Trap-assisted Auger capture and the apparent bimolecular coefficient: a two-state acceptor

A defect that captures carriers with the help of a further free carrier adds a term in n² to the recombination rate, where n is the electron density. Band-to-band light emission at high injection has the same power of n. One level with two charge states is enough to obtain this term, and everything beyond it, in closed form.

1. The model

A semiconductor contains Nₜ identical, independent deep acceptors per unit volume. Each is either neutral or singly negative. A neutral acceptor captures a conduction electron and becomes negative. A negative acceptor captures a hole and becomes neutral again. One round trip removes one electron–hole pair.

Each capture has two channels. In the ordinary channel the released energy goes to the lattice, with coefficient cₙ for electrons and cₚ for holes, in cm³/s. In the Auger channel a conduction electron takes up the energy, so the rate carries one more factor n, with coefficients aₙ and aₚ in cm⁶/s. Neither channel emits light in this model. The total capture coefficients are

Cₙ = cₙ + aₙn,  Cₚ = cₚ + aₚn.  (1)

A neutral acceptor captures at the rate Cₙn and a negative one at the rate Cₚp, where p is the hole density. The premises are these:

• The four coefficients are positive constants, and the carriers are nondegenerate and at the lattice temperature.
• Injection is high, meaning that we set p = n and leave out emission from the level. Section 7 tests both steps.
• Uniform, steady generation holds n fixed.

The lifetime is defined as τ = n/R, where R is the net rate of recombination through the acceptors per unit volume.

2. Solving the two states

Let F(t) be the probability that an acceptor is negative. Electron capture raises it and hole capture lowers it:

dF/dt = Cₙn(1 − F) − CₚnF.  (2)

Predict: if electron capture is much slower than hole capture, in which state does the acceptor spend most of its time, and which coefficient sets the lifetime?

Equation (2) is linear, with the solution

F(t) = f + [F(0) − f] exp[−(Cₙ + Cₚ)nt],  f = Cₙ/(Cₙ + Cₚ).  (3)

In the steady state F = f. Counting either kind of capture gives R = NₜCₙn(1 − f) = NₜCₚnf, so

1/τ = NₜCₙCₚ/(Cₙ + Cₚ).  (4)

Equivalently, τ = 1/(NₜCₙ) + 1/(NₜCₚ). The two captures happen one after the other, and their waiting times add. For Cₙ ≪ Cₚ the acceptor is mostly neutral, waiting for an electron, and the slow step sets the lifetime.

3. The first density correction

Write c = cₙ + cₚ and a = aₙ + aₚ. Without the Auger channels, the occupation and the inverse lifetime are constants:

f₀ = cₙ/c,  A = Nₜcₙcₚ/c = Nₜc f₀(1 − f₀).  (5)

A is the intercept of the high-injection formula (4) when that formula is extrapolated to n = 0.

Now switch on the Auger channels. A fraction 1 − f₀ of the acceptors is neutral, so counting electron captures suggests that 1/τ gains Nₜ(1 − f₀)aₙn. Counting hole captures suggests Nₜf₀aₚn instead.

Predict: in a steady state the two counts must agree. What has been left out?

The occupation has been held at f₀, although it shifts until the two counts balance. Their mismatch is measured by

d = (1 − f₀)aₙ − f₀aₚ = (aₙcₚ − aₚcₙ)/c.  (6)

With S = Cₙ + Cₚ = c + an, equation (1) can be rewritten as

Cₙ = f₀S + dn,  Cₚ = (1 − f₀)S − dn,  (7)

where dn is the product of d and n. Hence f = f₀ + dn/S, and to first order in n the occupation shifts by dn/c.

Repeat both counts with this shift. In 1/τ = NₜCₙ(1 − f) the coefficient of n is Nₜ[(1 − f₀)aₙ − f₀d]. In 1/τ = NₜCₚf it is Nₜ[f₀aₚ + (1 − f₀)d]. On inserting (6), both become

B_TAA = Nₜ[(1 − f₀)²aₙ + f₀²aₚ] = Nₜ(aₙcₚ² + aₚcₙ²)/(cₙ + cₚ)².  (8)

The label TAA stands for trap-assisted Auger. To this order 1/τ = A + B_TAA n, or R = An + B_TAA n². Each Auger coefficient is weighted by the square of the fraction of time that the acceptor spends waiting for that capture. In the limit cₙ/cₚ → 0, with aₙ and aₚ fixed, B_TAA tends to Nₜaₙ, the Auger coefficient of the slow step times the acceptor density.

4. The whole density dependence

Predict: does the full 1/τ lie above or below the straight line A + B_TAA n? Can it coincide with the line?

Multiply the two expressions in (7) and divide by S:

CₙCₚ/S = f₀(1 − f₀)S + (1 − 2f₀)dn − d²n²/S.

Put S = c + an in the first term and multiply by Nₜ. The constant is A. The coefficient of n is Nₜ[f₀(1 − f₀)a + (1 − 2f₀)d], which reduces to (8) by (6). Therefore, with no expansion,

1/τ = A + B_TAA n − Nₜd²n²/(c + an).  (9)

The last term is zero or negative, so the curve lies on or below the line. It coincides with the line when d = 0, that is, when aₙ/cₙ = aₚ/cₚ. Both captures then speed up by the same factor, the occupation stays at f₀, and 1/τ = A(1 + aₙn/cₙ) holds exactly at every density of the model.

For d ≠ 0, define the effective coefficient B_eff = (1/τ − A)/n and the crossover density n* = c/a. As n → ∞, equation (4) has the slope B∞ = Nₜaₙaₚ/a, while (9) has the slope B_TAA − Nₜd²/a. These must be equal, and (9) becomes

B_eff = B_TAA − (B_TAA − B∞) n/(n + n*).  (10)

B_eff falls steadily from B_TAA toward B∞ and is halfway there at n = n*. Because B∞ is positive, the fractional shortfall of B_eff below B_TAA is less than n/(n + n*).

5. Comparison with the general statement

The general statement is that, at high injection, any capture coefficients that begin as in (1) give the first density correction B_TAA n to 1/τ, with B_TAA from (8). To see what the linear model shares with this statement, allow the power series

Cₙ = cₙ + aₙn + bₙn² + …,  Cₚ = cₚ + aₚn + bₚn² + …

Predict: which survives, the value of B_TAA or the downward curvature?

The derivation of (4) did not use the form of Cₙ and Cₚ, so (4) still holds. Its partial derivatives are

∂(1/τ)/∂Cₙ = Nₜ(1 − f)²,  ∂(1/τ)/∂Cₚ = Nₜf².

At n = 0 the chain rule gives (8) again. The new terms enter at the next order with the same weights, and they add to the n² term of (9):

1/τ = A + B_TAA n + Nₜ[(1 − f₀)²bₙ + f₀²bₚ − d²/c]n² + …  (11)

The linear model thus has the general first-order coefficient. Its downward curvature depends on the further premise bₙ = bₚ = 0, since large enough positive bₙ or bₚ reverse the sign of the bracket.

6. Numbers for a model acceptor in GaN

Take GaN at 300 K, with a band gap E_g = 3.44 eV (compiled value, Wing 2021). The acceptor is a model with the following assumed parameters, and all results below belong to that model:

• level E_A = 0.9 eV above the valence band edge
• Nₜ = 10¹⁵ cm⁻³
• cₙ = 10⁻⁹ cm³/s and cₚ = 4 × 10⁻⁹ cm³/s
• aₙ = 2 × 10⁻²⁶ cm⁶/s and aₚ = 5 × 10⁻²⁷ cm⁶/s

Equation (5) gives f₀ = 0.200 and A = 8.00 × 10⁵ s⁻¹.

Predict: which Auger channel supplies most of B_TAA?

The weights in (8) are (1 − f₀)² = 0.640 and f₀² = 0.0400. Electron capture, the slow step, supplies 98.5 % of the total

B_TAA = 1.30 × 10⁻¹¹ cm³/s.

The two counts with frozen occupation would have given 1.60 × 10⁻¹¹ and 1.00 × 10⁻¹² cm³/s, one too high and one too low. The other constants are B∞ = 4.00 × 10⁻¹² cm³/s and n* = 2.00 × 10¹⁷ cm⁻³. The table compares the closed form with the first-order statement.

n (cm⁻³) | f | 1/τ from (9) (s⁻¹) | A + B_TAA n (s⁻¹) | B_eff (cm³/s)
2 × 10¹⁶ | 0.255 | 1.04 × 10⁶ | 1.06 × 10⁶ | 1.22 × 10⁻¹¹
5 × 10¹⁶ | 0.320 | 1.36 × 10⁶ | 1.45 × 10⁶ | 1.12 × 10⁻¹¹
10¹⁷ | 0.400 | 1.80 × 10⁶ | 2.10 × 10⁶ | 1.00 × 10⁻¹¹
2 × 10¹⁷ | 0.500 | 2.50 × 10⁶ | 3.40 × 10⁶ | 8.50 × 10⁻¹²

The straight line exceeds 1/τ by 1.6 % in the first row and by 36 % in the last, where n = n*. Here d is positive, so the occupation rises with n and fewer acceptors remain neutral to capture electrons.

The plot below shows 1/τ from (9) and the straight line A + B_TAA n against n, for Nₜ = 10¹⁵ cm⁻³ and the four capture coefficients listed above. Both start from A = 8.00 × 10⁵ s⁻¹ with the slope B_TAA, and they stay close while n ≪ n*. As n approaches and passes n* = 2.00 × 10¹⁷ cm⁻³, the full curve falls ever further below the line, and its slope decreases toward B∞.

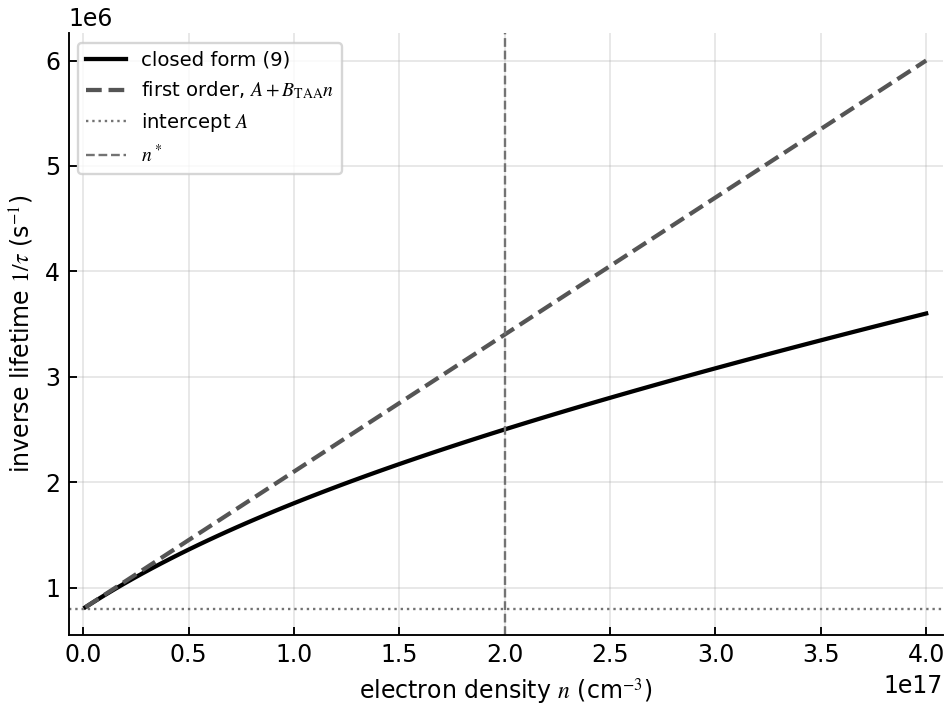

7. Testing the high-injection premises

Restore emission and the charge of the acceptors. By detailed balance, a negative acceptor emits an electron at the rate Cₙn₁ and a neutral one emits a hole at the rate Cₚp₁. With the degeneracy factor of the level set to 1,

n₁ = N_c exp[−(E_g − E_A)/(k_B T)],  p₁ = N_v exp[−E_A/(k_B T)],

where N_c and N_v are the effective densities of states of the bands. With no other dopants, neutrality requires p = n + Nₜf. The steady state obeys

R/Nₜ = Cₙ[n(1 − f) − n₁f] = Cₚ[pf − p₁(1 − f)].  (12)

Eliminating f between these two expressions gives the Shockley–Read–Hall form

R = NₜCₙCₚ(np − n₁p₁)/[Cₙ(n + n₁) + Cₚ(p + p₁)].

Expand it at fixed n to first order in Nₜ/n, n₁/n and p₁/n. The fractional change of 1/τ from (4) is

ε = [f²Nₜ − fn₁ − (1 − f)p₁]/n,  (13)

with f taken from (3).

Predict: which of the three terms matters for a deep level in a wide gap?

Assume N_c = 2 × 10¹⁸ cm⁻³ and N_v = 4 × 10¹⁹ cm⁻³. Then n₁ = 4.3 × 10⁻²⁵ cm⁻³ and p₁ = 3.0 × 10⁴ cm⁻³, and the two emission terms together are less than a millionth of the neutrality term f²Nₜ. For the first row of the table, (13) gives ε = 0.324 %. Solving (12) together with neutrality, without expansion, gives 0.318 %.

For comparison, give the host an assumed gap of 1.1 eV and keep all else fixed. Now n₁ = 8.7 × 10¹⁴ cm⁻³. Electron emission outweighs the neutrality term, and (12) gives a change of −0.778 %.

In the wide gap the neutrality term adds about Af₀²Nₜ/n to 1/τ when n ≪ n*. The Auger term B_TAA n dominates it for

n ≫ f₀√(ANₜ/B_TAA) = 1.57 × 10¹⁵ cm⁻³.

B_TAA n is therefore the leading correction to A in the window where this condition, n ≫ Nₜ and n ≪ n* hold together.

8. The imitation of radiative recombination

Add band-to-band emission at the rate B_rad n², without reabsorption, and assume B_rad = 10⁻¹¹ cm³/s. The total inverse lifetime is 1/τ + B_rad n. To first order in n it equals

A + B_app n,  B_app = B_rad + B_TAA.  (14)

Predict: can the slope of the inverse lifetime against n, in one sample, tell how much light is emitted?

It cannot, because the slope contains the two coefficients as a sum. Here B_app = 2.30 × 10⁻¹¹ cm³/s, of which 56.5 % produces no photons. At the density of the first table row, the fraction of recombination events that emit light is B_rad n/(1/τ + B_rad n) = 16.1 %. Assigning everything above the intercept A to light would give 35.7 %. If d = 0, equation (9) leaves no curvature either, and the defect term has the form of the radiative term at every density of the model.

Predict: which parameter could be varied to separate the two?

Both A and B_TAA are proportional to Nₜ, while B_rad is taken to be independent of it. Dividing (8) by (5) removes Nₜ:

B_app = B_rad + κA,  κ = (aₙcₚ² + aₚcₙ²)/[cₙcₚ(cₙ + cₚ)].  (15)

Samples that differ in Nₜ and in nothing else lie on a straight line in a plot of B_app against A, here with the slope κ = 1.62 × 10⁻¹⁷ cm³. Doubling Nₜ doubles A and raises B_app to 3.60 × 10⁻¹¹ cm³/s. Twice the first B_app minus the second is the intercept at A = 0, which returns the radiative coefficient, 1.00 × 10⁻¹¹ cm³/s.